# Compensating charge of polar surfaces from layer counting

I use SI units, $e>0$ for the elementary charge, and a $z$ axis normal to all planes. The planes are infinite and uniformly charged, and $\sigma>0$ is a charge per area. A bilayer is a plane $+\sigma$ with a plane $-\sigma$ a distance $R_1$ above it. The next bilayer begins a distance $R_2$ above that, so the repeat length is $c=R_1+R_2$. A stack has $N$ complete bilayers, numbered $j=0,\dots,N-1$, with $+\sigma$ at $z=jc$ and $-\sigma$ at $z=jc+R_1$. No external field is applied, so the field vanishes on both sides of a neutral stack.

## Problem 1: the potential of the bare stack

**Problem.** The charges are frozen. What is the potential drop $U_N=\phi(\text{below})-\phi(\text{above})$ across the stack?

**Solution.** Gauss's law with zero field below the stack gives

$$E_z(z)=\frac{Q(z)}{\varepsilon_0},$$

where $Q(z)$ is the charge per area of all planes below $z$. Inside a bilayer one more positive than negative plane lies below, so $Q=\sigma$. Between bilayers the planes below cancel, so $Q=0$. The field is therefore $\sigma/\varepsilon_0$ over a length $R_1$ and zero over a length $R_2$, in every repeat. Integration gives

$$U_N=\int E_z\,dz=\frac{N\sigma R_1}{\varepsilon_0}.$$

The drop grows by $\sigma R_1/\varepsilon_0$ per repeat and diverges as $N\to\infty$.

The same drop follows from the dipole per area. For a neutral set of planes with charges $q_i$ at $z_i$, superposing the sheet potentials $-q_i|z-z_i|/(2\varepsilon_0)$ gives

$$U=-\frac{1}{\varepsilon_0}\sum_i q_i z_i .$$

Each bilayer contributes $\sigma jc-\sigma(jc+R_1)=-\sigma R_1$ to the sum, which returns $U_N$. I use this dipole form below.

## Problem 2: the charge that stops the growth

**Problem.** I change the lowest plane from $+\sigma$ to $\sigma-x$ and the highest from $-\sigma$ to $-\sigma+x$. The stack stays neutral. Which $x$ keeps the drop bounded as $N$ grows?

**Solution.** The charge below $z$ is now $\sigma-x$ inside each bilayer and $-x$ in each gap between bilayers. There are $N$ bilayers and $N-1$ gaps, so

$$U_N(x)=\frac{N R_1(\sigma-x)-(N-1)R_2x}{\varepsilon_0}
=\frac{N\sigma R_1-x\,(Nc-R_2)}{\varepsilon_0}.$$

One further repeat adds $(\sigma R_1-xc)/\varepsilon_0$. For an $x$ that does not depend on $N$, the drop is bounded if and only if this increment vanishes:

$$\boxed{x^*=\sigma\,\frac{R_1}{R_1+R_2}}$$

The outer planes then carry charges of size $\sigma-x^*=\sigma R_2/(R_1+R_2)$.

If $x$ may depend on $N$, I solve for it:

$$x_N=\frac{N\sigma R_1-\varepsilon_0U_N}{Nc-R_2}.$$

With $U_N$ bounded, the limit $N\to\infty$ is again $x^*$. Thus a thick stack with a bounded drop must approach this charge, whatever value the drop itself takes.

At $x=x^*$ the remaining drop is

$$U^*=\frac{\sigma R_1R_2}{\varepsilon_0(R_1+R_2)},$$

which does not contain $N$. The mean field over an interior repeat is zero, while the local field still alternates between $(\sigma-x^*)/\varepsilon_0$ and $-x^*/\varepsilon_0$.

## Problem 3: compensation spread over several planes

**Problem.** The change $-x$ at the bottom and the change $+x$ at the top may be shared among several planes near each face. Does the required total depend on how they are shared?

**Solution.** Let the centroid of the bottom change lie a distance $d_b$ above the lowest plane, and that of the top change a distance $d_t$ below the highest plane. Both distances stay fixed as $N$ grows. The highest plane is at $(N-1)c+R_1$, so the two centroids are $(N-1)c+R_1-d_t-d_b$ apart. The dipole form gives

$$U_N=\frac{N\sigma R_1-x\left[(N-1)c+R_1-d_t-d_b\right]}{\varepsilon_0}.$$

The coefficient of $N$ is $(\sigma R_1-xc)/\varepsilon_0$, as before. The total is therefore still $x^*$, independent of the sharing. Setting $x=x^*$ and using $\sigma R_1=x^*c$, I find

$$U^*=\frac{x^*\,(R_2+d_t+d_b)}{\varepsilon_0}.$$

The sharing changes the finite remaining drop, and the total charge controls the divergence. For $d_t=d_b=0$ this reduces to the result of Problem 2.

## Problem 4: the link to the formal polarisation

**Problem.** Show that $x^*$ is the size of the formal polarisation along the surface normal, and fix the sign and the branch.

**Solution.** The formal polarisation is the dipole of the ion cores and of the electrons' Wannier centres in one repeat cell, divided by the cell volume. I assign every Wannier centre to a plane, and I take each plane's cores and centres to have no dipole about that plane. Let $A$ be the area of the surface cell and $\sigma=\nu e/A$ with a positive integer $\nu$. The cell that contains one complete bilayer gives

$$P_z=\frac{\sigma\cdot0-\sigma R_1}{c}=-\frac{\sigma R_1}{R_1+R_2}.$$

At the top face the outward normal is $\mathbf n=+\hat z$, so $\mathbf P\cdot\mathbf n=-x^*$. At the bottom face $\mathbf n=-\hat z$ and $\mathbf P\cdot\mathbf n=+x^*$. These are the bound surface charges. As a check at the bottom, the mean of $Q(z)$ over one repeat of the bare stack is $\sigma R_1/c=x^*$.

The compensating charge added at a face is the opposite:

$$\boxed{\sigma_{\rm comp}=-\mathbf P\cdot\mathbf n,\qquad |\sigma_{\rm comp}|=\sigma\frac{R_1}{R_1+R_2}}$$

The branch of $\mathbf P$ comes from the termination. If I build the cell from a $-\sigma$ plane and the $+\sigma$ plane a distance $R_2$ above it, I get

$$P_z'=+\frac{\sigma R_2}{R_1+R_2},\qquad P_z'-P_z=\sigma=\frac{\nu e}{A}.$$

Shifting one elementary charge by the repeat length changes $P_z$ by $ec/(Ac)=e/A$, so the two values differ by $\nu$ polarisation quanta. The right cell for a face is the one whose repetition reaches that face with no plane left over.

A stack with one extra $+\sigma$ plane on top shows the rule at work. Its bottom face keeps the first cell and needs $-\sigma R_1/c$. Its top face takes the second cell and needs $-\sigma R_2/c$. The sum is $-\sigma$, which neutralises the extra plane.

## Problem 5: a polarisable film on a substrate of neutral planes

**Problem.** The stack is now a film of thickness $t=Nc$ with static relative permittivity $\varepsilon_r$. It lies on an insulating substrate whose planes are neutral and whose formal polarisation vanishes at zero field. A charge $-s$ sits at the interface and $+s$ at the film surface. Find the field in the film.

**Solution.** I treat the film as a linear continuum with the compensating sheets on its two faces. I write $p=\sigma R_1/(R_1+R_2)$ for the size of its formal polarisation at zero field. Then

$$P_z=-p+\varepsilon_0(\varepsilon_r-1)E_z .$$

The field below the substrate is zero and its back face carries no added charge, so $D_z=0$ in the substrate. With a linear response and no zero-field polarisation, $E_z=0$ there for any substrate permittivity. The substrate permittivity therefore drops out of this problem.

Crossing the interface changes $D_z$ by the added charge, so $D_z=-s$ in the film. From $D_z=\varepsilon_0E_z+P_z$,

$$\varepsilon_0\varepsilon_rE_z-p=-s
\quad\Longrightarrow\quad
E_z=\frac{p-s}{\varepsilon_0\varepsilon_r}.$$

The potential drop from interface to surface is

$$U(s)=\frac{t\,(p-s)}{\varepsilon_0\varepsilon_r}.$$

Without compensation it is $N\sigma R_1/(\varepsilon_0\varepsilon_r)$: the permittivity divides the step per repeat. The field vanishes at $s=p$ for every finite $\varepsilon_r$, so screening leaves the full compensating charge unchanged.

## Problem 6: compensation paid for by a gap

**Problem.** The charge $s$ comes from electrons that leave valence states at the film surface and enter conduction states of the substrate at the interface. At zero film field each transfer costs an energy $\Delta$. At what thickness does transfer begin, and how much charge moves?

**Solution.** I take $\Delta$ to be independent of $s$ and $t$, keep the transferred charge in sheets at the two faces, and minimise the energy with no entropy term. These two sets of states are the ones allowed to exchange charge.

The interface is at the higher potential, so an electron moved there from the surface gains $eU$. The net cost per electron is $\Delta-eU(s)$. Moving a total charge $s$ per area costs

$$G(s)=\int_0^s\left[\frac{\Delta}{e}-U(s')\right]ds'
=\frac{\Delta s}{e}-\frac{t}{\varepsilon_0\varepsilon_r}\left(ps-\frac{s^2}{2}\right).$$

The second derivative $t/(\varepsilon_0\varepsilon_r)$ is positive, so a stationary point is the minimum. The slope at $s=0$ is $\Delta/e-tp/(\varepsilon_0\varepsilon_r)$. It turns negative when $t$ exceeds

$$\boxed{t_c=\frac{\varepsilon_0\varepsilon_r\Delta}{e\,p}}$$

For $t\le t_c$ the minimum on $s\ge0$ is at $s=0$. For $t>t_c$ the condition $eU(s)=\Delta$ gives

$$s(t)=p\left(1-\frac{t_c}{t}\right).$$

Beyond the threshold the drop is pinned at $\Delta/e$. Since it is bounded, the charge must tend to the value found by layer counting, and indeed $s\to p$ as $t\to\infty$. At any finite thickness the transferred charge is smaller than $p$.

## Problem 7: LaAlO$_3$ on SrTiO$_3$(001)

**Problem.** Apply the chain to a coherent LaAlO$_3$ film that starts with a LaO plane on a TiO$_2$-terminated substrate and ends with an AlO$_2$ plane. Find the compensating charge, the critical thickness and the transferred charge.

**Solution.** *Charges.* I use the formal charges La$^{3+}$, Al$^{3+}$, Sr$^{2+}$, Ti$^{4+}$ and O$^{2-}$. Per surface cell, LaO carries $+e$ and AlO$_2$ carries $-e$, while SrO and TiO$_2$ are neutral. The film thus consists of complete bilayers with $\nu=1$, on a substrate of neutral planes.

*Inputs.* The coherent film takes the in-plane cell of the substrate, $A=a^2$, with $a=$ 3.905 Å for SrTiO$_3$ at room temperature (compiled value, Zhang 2017). For the film I assume a repeat length $c=$ 0.38 nm, a permittivity $\varepsilon_r=$ 25 and a transfer energy $\Delta=$ 3.3 eV. At zero field I take the planes as equally spaced, $R_1=R_2=c/2$; their displacement in a field is contained in $\varepsilon_r$. The thicknesses and transferred charges below are those of this model film.

*Compensating charge.* The plane charge is $\sigma=e/a^2=$ 1.05 C/m². Equal spacings give

$$p=\frac{\sigma}{2}=\frac{e}{2a^2},$$

which is 0.525 C/m², or 3.28 × 10¹⁴ elementary charges per cm². Full compensation means half an electron per surface cell at the interface and half a hole per cell at the surface. The two branches of Problem 4 are $P_z=\mp e/(2a^2)$, one quantum apart.

*Potential per repeat.* With frozen charges the step is $\sigma R_1/\varepsilon_0=$ 22.5 V. The assumed permittivity reduces it to

$$u=\frac{\sigma R_1}{\varepsilon_0\varepsilon_r},$$

which is 0.902 V per repeat.

*Critical thickness.* Inserting $p$ into the threshold gives

$$t_c=\frac{2\varepsilon_0\varepsilon_r a^2\Delta}{e^2},\qquad \frac{t_c}{c}=\frac{\Delta}{eu}.$$

The values are $t_c=$ 1.39 nm and $t_c/c=$ 3.66. A film has a whole number of repeats, and transfer needs $Nc>t_c$. The first film with transferred charge therefore has

$$N_c=\left\lfloor\frac{\Delta}{eu}\right\rfloor+1,$$

which equals 4.

*Transferred charge.* The third column below is the energy $eU(0)=Neu$ before any transfer. The last column is $s\,a^2/e$ from Problem 6.

| $N$ | $t$ (nm) | $eU(0)$ (eV) | electrons per surface cell |
|---|---|---|---|
| 3 | 1.14 | 2.71 | 0 |
| 4 | 1.52 | 3.61 | 0.0426 |
| 5 | 1.90 | 4.51 | 0.134 |
| 6 | 2.28 | 5.41 | 0.195 |
| 8 | 3.04 | 7.21 | 0.271 |

At $N=3$ the energy is below $\Delta$ and nothing moves. From $N=4$ on it would exceed $\Delta$, and the transfer brings the drop back to $\Delta/e$.

*Dependence on the assumed parameters.* The threshold $N_c$ keeps its value as long as

$$N_c-1\le\frac{\Delta}{eu}<N_c .$$

At the assumed permittivity this means $\Delta$ from 2.71 eV up to 3.61 eV. At the assumed $\Delta$ it means $\varepsilon_r$ from 20.5 up to 27.3. The gap and the permittivity set the thickness at which compensation begins. The charge it approaches in a thick film, $e/(2a^2)$, contains neither of them and follows from the plane charges and spacings.

The minimisation of $G(s)$ in Problem 6 gives the transferred charge plotted here against film thickness, treated as continuous, for three permittivities at fixed $\Delta=$ 3.3 eV and $a=$ 3.905 Å, with equally spaced planes. A larger $\varepsilon_r$ moves the onset to thicker films, but all three curves rise towards the same layer-counting value of half an electron per surface cell.

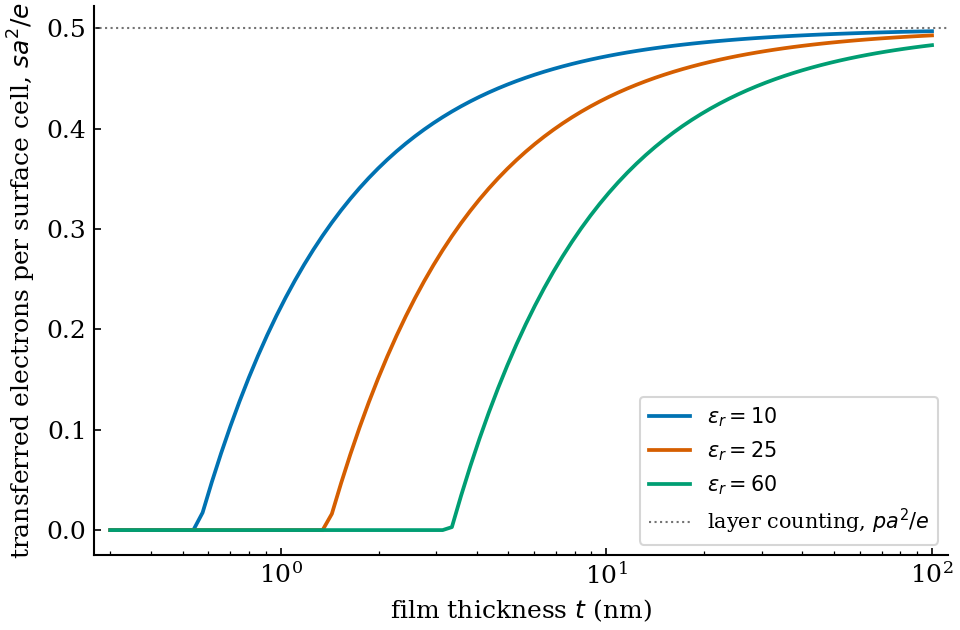

